# Oxide removal by growing voids

## The premises

**Student:** The claim is that a chemical oxide on Si(111), held at 1100 K in the growth chamber, disappears as $\exp(-\pi n v^2t^2)$. Voids that run into one another make complicated shapes. Which premises let so short a formula account for them?

**Lecturer:** There are four. First, the surface is an unbounded plane, and each point on it is either covered by the full oxide thickness or bare. Second, all voids start at $t=0$, with zero radius, from fixed centres. Third, every centre clears a disc of radius $r=vt$ with the same constant speed $v$, and the bare region is the union of these discs. Fourth, the centres form a Poisson pattern of density $n$. This means that the numbers of centres in non-overlapping regions are independent, and that a small area $dA$ holds a centre with probability $n\,dA$, to first order in $dA$.

The general statement is the Avrami law for the mean covered fraction,

$$\theta(t)=\exp(-\pi n v^2t^2). \tag{1}$$

We define the removal rate as $R=-d\theta/dt$.

**Student:** The temperature appears nowhere in that.

**Lecturer:** It is held constant and enters through the values of $n$ and $v$. For numbers we take a model oxide with an assumed density of 10⁹ cm⁻² and an assumed edge speed of 2 nm/s. The times and lengths that follow belong to this model and are not measured properties of an oxide on silicon.

## One point with two states

**Student:** Then how much of the surface must I keep to obtain (1)? I would expect to need a great many voids.

**Lecturer:** Keep one test point with two states, covered and bare. Let $P(t)$ be the probability that it is covered. By the third premise it is covered at time $t$ precisely when no centre lies within a distance $vt$ of it. During the next interval $dt$ it becomes bare if a centre lies in the ring between the radii $vt$ and $v(t+dt)$. That ring has the area $2\pi v^2t\,dt$.

**Student:** But I already know that the inner disc is empty. Doesn't that make a centre in the ring more likely?

**Lecturer:** The ring and the disc do not overlap, so by the fourth premise their contents are independent. The probability of switching during $dt$, given that the point is still covered, is therefore $2\pi n v^2t\,dt$. A bare point stays bare, and the whole model is one equation:

$$\frac{dP}{dt}=-2\pi n v^2t\,P,\qquad P(0)=1.$$

Divide by $P$ and integrate:

$$P=e^{-x},\qquad x\equiv\pi n v^2t^2.$$

The variable $x=n\pi r^2$ is the summed area of all discs per unit area of surface, with overlapping parts counted as often as they are overlapped.

**Student:** That is a probability for one point. Equation (1) is about a fraction of an area.

**Lecturer:** Give each point an indicator $\chi$, equal to 1 if it is covered and 0 if it is bare. The covered fraction of a window of area $S$ is

$$f=\frac1S\int_S\chi\,dA.$$

The mean of an integral is the integral of the means, whether or not neighbouring points are correlated. Every point has the mean $\langle\chi\rangle=P$, so $\theta=\langle f\rangle=P$. The two-state model thus reproduces (1) exactly.

**Student:** You have averaged over all patterns of centres. My wafer has one pattern.

**Lecturer:** Then we need the variance of $f$, which is the covariance of two indicators averaged over all pairs of points in the window. Points more than $2r$ apart are governed by non-overlapping discs, so their covariance is zero. For closer points the Cauchy–Schwarz inequality bounds it by the variance of one indicator, $\theta(1-\theta)$. The close partners of any point fill an area of at most $4\pi r^2$. Hence

$$\sigma_f^2\le\frac{4\pi r^2}{S}\,\theta(1-\theta). \tag{2}$$

At a fixed time, the scatter of $f$ about $\theta$ goes to zero as the window grows.

## The peak of the removal rate

**Student:** The edges move at constant speed. Why should the rate have a maximum?

**Lecturer:** Because the length of edge changes. Each element of oxide edge sweeps out area at the speed $v$, so $R=v\ell$, where $\ell$ is the mean edge length per unit area. Differentiating (1) gives

$$R=2\pi n v^2t\,e^{-x},\qquad \ell=2\pi r n\,e^{-x}.$$

Here $2\pi rn$ is the summed circumference of the discs per unit area, which grows. The factor $e^{-x}$ is the share of that circumference still bordering oxide, which shrinks. Since $dx/dt=2x/t$,

$$\frac{dR}{dt}=2\pi n v^2(1-2x)\,e^{-x}.$$

This is positive for $x<1/2$ and negative for $x>1/2$. The rate therefore peaks at $x=1/2$, where

$$t_*=\frac{1}{v\sqrt{2\pi n}},\qquad \theta(t_*)=e^{-1/2},\qquad R(t_*)=\frac{e^{-1/2}}{t_*}. \tag{3}$$

For our model oxide $t_*$ is 63.1 s and the disc radius $r_*=vt_*$ is 126 nm. The remaining fraction is 0.607, and the peak rate is 0.00962 s⁻¹. In a window of 0.01 cm², equation (2) limits the standard deviation of the covered fraction at that moment to 2.2 × 10⁻⁴.

**Student:** So at the peak more than half of the oxide is still there. How much longer must I wait?

**Lecturer:** Write (1) as $\theta=\exp(-t^2/2t_*^2)$. A chosen fraction $\theta_f$ is reached at

$$t_f=t_*\sqrt{2\ln(1/\theta_f)}.$$

For a remaining fraction of 0.01 this is 3.03 times the peak time, or 191 s.

## Two voids in a cell

**Student:** I still have not seen you subtract a single overlap. Show me a case where the overlap is counted directly.

**Lecturer:** That takes two voids. Use a square cell of side $L$ and area $A=L^2$ with periodic boundaries, so that a disc leaving through one side re-enters through the opposite side. Replace the fourth premise by two centres placed independently and uniformly in the cell. Each disc has the area $a=\pi r^2$. Two discs whose centres are a distance $s\le 2r$ apart share a lens made of two circular segments, with the area

$$\Lambda(s)=2r^2\arccos\frac{s}{2r}-\frac{s}{2}\sqrt{4r^2-s^2}.$$

The vector from one centre to the nearest periodic image of the other is uniform over a square of side $L$. For $r\le L/4$ the circle of radius $2r$ fits inside that square, and no second image can overlap. With $u=s/2r$, the mean overlap is

$$\langle\Lambda\rangle=\frac1A\int_0^{2r}\Lambda(s)\,2\pi s\,ds=\frac{16\pi r^4}{A}\int_0^1\left(u\arccos u-u^2\sqrt{1-u^2}\right)du.$$

The two terms integrate to $\pi/8$ and $\pi/16$, so $\langle\Lambda\rangle=\pi^2r^4/A=a^2/A$. The bare area is $2a-\Lambda$, and the mean covered fraction is

$$\theta_2=1-\frac{2a}{A}+\frac{a^2}{A^2}=\left(1-\frac aA\right)^2.$$

**Student:** And the test point gives this without the lens?

**Lecturer:** It does. Each centre misses the disc of radius $r$ around the test point with probability $1-a/A$. The centres are independent, so both miss with probability $(1-a/A)^2$. The term $a^2/A^2$ in that product is the mean overlap divided by $A$.

This argument holds as long as the disc around the test point fits in the cell, that is, up to $r=L/2$. It also works for $N$ centres. Choose $A=N/n$ to keep the density fixed, so that $a/A=x/N$:

$$\theta_N=\left(1-\frac xN\right)^N,\qquad x\le\frac{\pi N}{4}. \tag{4}$$

**Student:** That is a polynomial. Does its rate even have a peak?

**Lecturer:** Differentiate twice:

$$R_N=2\pi n v^2t\left(1-\frac xN\right)^{N-1},$$

$$\frac{dR_N}{dt}=2\pi n v^2\left(1-\frac xN\right)^{N-2}\left[1-\frac{2N-1}{N}\,x\right].$$

The bracket changes sign at $x=N/(2N-1)$. For $N\ge2$ this lies inside the range of (4), and the maximum in that range has

$$t_N=t_*\sqrt{\frac{2N}{2N-1}},\qquad \theta_N(t_N)=\left(\frac{2N-2}{2N-1}\right)^N. \tag{5}$$

With two voids the peak comes at $x=2/3$. The discs add up to $2/3$ of the cell and their mean overlap is $1/9$ of it, which leaves $1-2/3+1/9=4/9$ covered. At our density this cell has a side of 447 nm.

**Student:** Why stop at two? One void per cell is smaller still.

**Lecturer:** One void and its periodic images form a square lattice, so the spacing is no longer random. The covered fraction is $1-x$ and the rate rises linearly until the discs touch at $r=L/2$. After that, each of four neighbours removes an arc of angle $2\varphi$, with $\cos\varphi=L/2r$. The edge length per cell is then $r(2\pi-8\varphi)$, until the oxide is gone at $\varphi=\pi/4$.

The derivative of this length with respect to $r$ is $2\pi-8\varphi-8\cot\varphi$, which is negative because $\cot\varphi\ge1$. The rate thus peaks in a cusp at first contact, where $x=\pi/4$ and the covered fraction is $1-\pi/4$. Here are the peaks, all for the same $n$ and $v$:

| Centres | Peak time (s) | Peak time divided by $t_*$ | Fraction remaining | Peak rate times $t_*$ |
|---|---|---|---|---|
| $N=1$ | 79.1 | 1.253 | 0.215 | 1.253 |
| $N=2$ | 72.8 | 1.155 | 0.444 | 0.770 |
| $N=3$ | 69.1 | 1.095 | 0.512 | 0.701 |
| $N=10$ | 64.7 | 1.026 | 0.582 | 0.631 |
| Poisson | 63.1 | 1 | 0.607 | 0.607 |

The rows differ, so density and speed do not fix the curve without a premise about the arrangement. As $N\to\infty$, equation (4) tends to $e^{-x}$, and the peak time and fraction in (5) tend to those in (3).

How much does the arrangement of the centres change the whole course of the removal? The plot shows the rate for each row of the table, always with $n$ = 10⁹ cm⁻² and $v$ = 2 nm/s, up to 112 s, where the range of (4) ends for two voids. All curves start along the same straight line, which the lattice follows up to its cusp at 79.1 s; with more centres per cell the peak is rounded, lower and earlier, and it approaches the Poisson maximum at $t_*$ = 63.1 s.

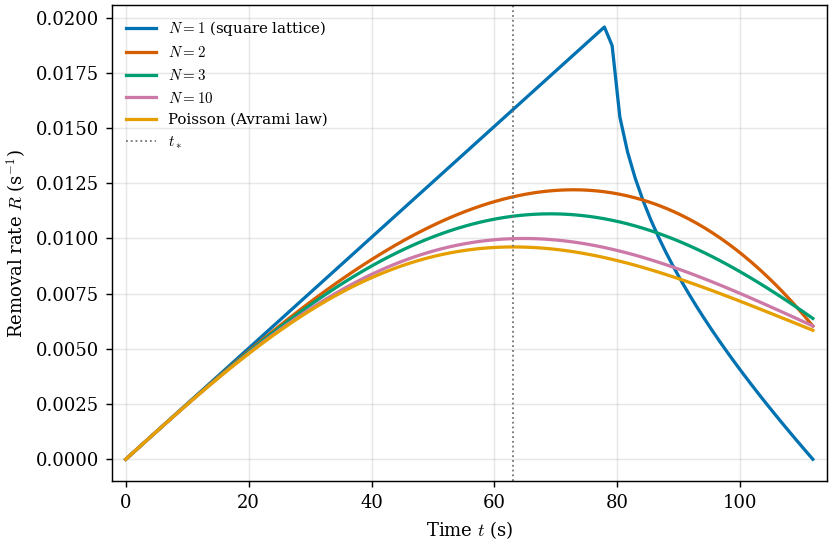

## What the fixed number leaves out

**Student:** Your two-void cell treats the overlap correctly and still gives $4/9$ instead of $e^{-1/2}$. Is the Avrami law then merely a limit for large cells?

**Lecturer:** No. What the cell lacks is the fluctuation in the number of centres. In a Poisson pattern an area $A$ holds $k$ centres with probability $e^{-\mu}\mu^k/k!$, where $\mu=nA$, and for a given $k$ they are independent and uniform. Average the cell result over $k$:

$$\sum_{k=0}^{\infty}e^{-\mu}\frac{\mu^k}{k!}\left(1-\frac aA\right)^k=e^{-\mu}\,e^{\mu(1-a/A)}=e^{-na}=e^{-x}.$$

This is (1) for a cell of any size, as long as $r\le L/2$. The peak lies in that range when $r_*\le L/2$, which means $\mu\ge2/\pi$.

Take the same cell as before, now with two voids on average. At $t_*$ we have $a/A=1/4$. Cells with zero, one, two and three voids contribute 0.135, 0.203, 0.152 and 0.076 to the covered fraction, and all fuller cells together add 0.040. The sum is $e^{-1/2}$. With the number fixed at two, the fraction at that same time is $9/16$, or 0.5625.

**Student:** So fluctuations leave more oxide at $t_*$. Could the order reverse at another time?

**Lecturer:** Not within the range of (4). For $0<y<1$ we have $\ln(1-y)<-y$, and setting $y=x/N$ gives $\theta_N<e^{-x}$. For the two-void cell that range extends to 112 s:

| Time (s) | Overlap ignored, $1-x$ | Two voids, $(1-x/2)^2$ | Avrami law, $e^{-x}$ |
|---|---|---|---|
| 25 | 0.921 | 0.923 | 0.924 |
| 50 | 0.686 | 0.711 | 0.730 |
| 75 | 0.293 | 0.418 | 0.493 |
| 100 | -0.257 | 0.138 | 0.285 |

All three expressions agree to first order in $x$. The negative entry shows that adding disc areas without subtracting overlaps removes more oxide than there was.

**Student:** Suppose the four premises hold and I record the whole removal curve. Can I extract both $n$ and $v$?

**Lecturer:** No, because (1) contains them through the single product $nv^2=1/(2\pi t_*^2)$. Four times the density with half the speed gives the same curve, with discs of half the radius at every moment. One length separates the two cases. If you also determine the radius $r_*$ of an isolated void at the peak, then

$$v=\frac{r_*}{t_*},\qquad n=\frac{1}{2\pi r_*^2}.$$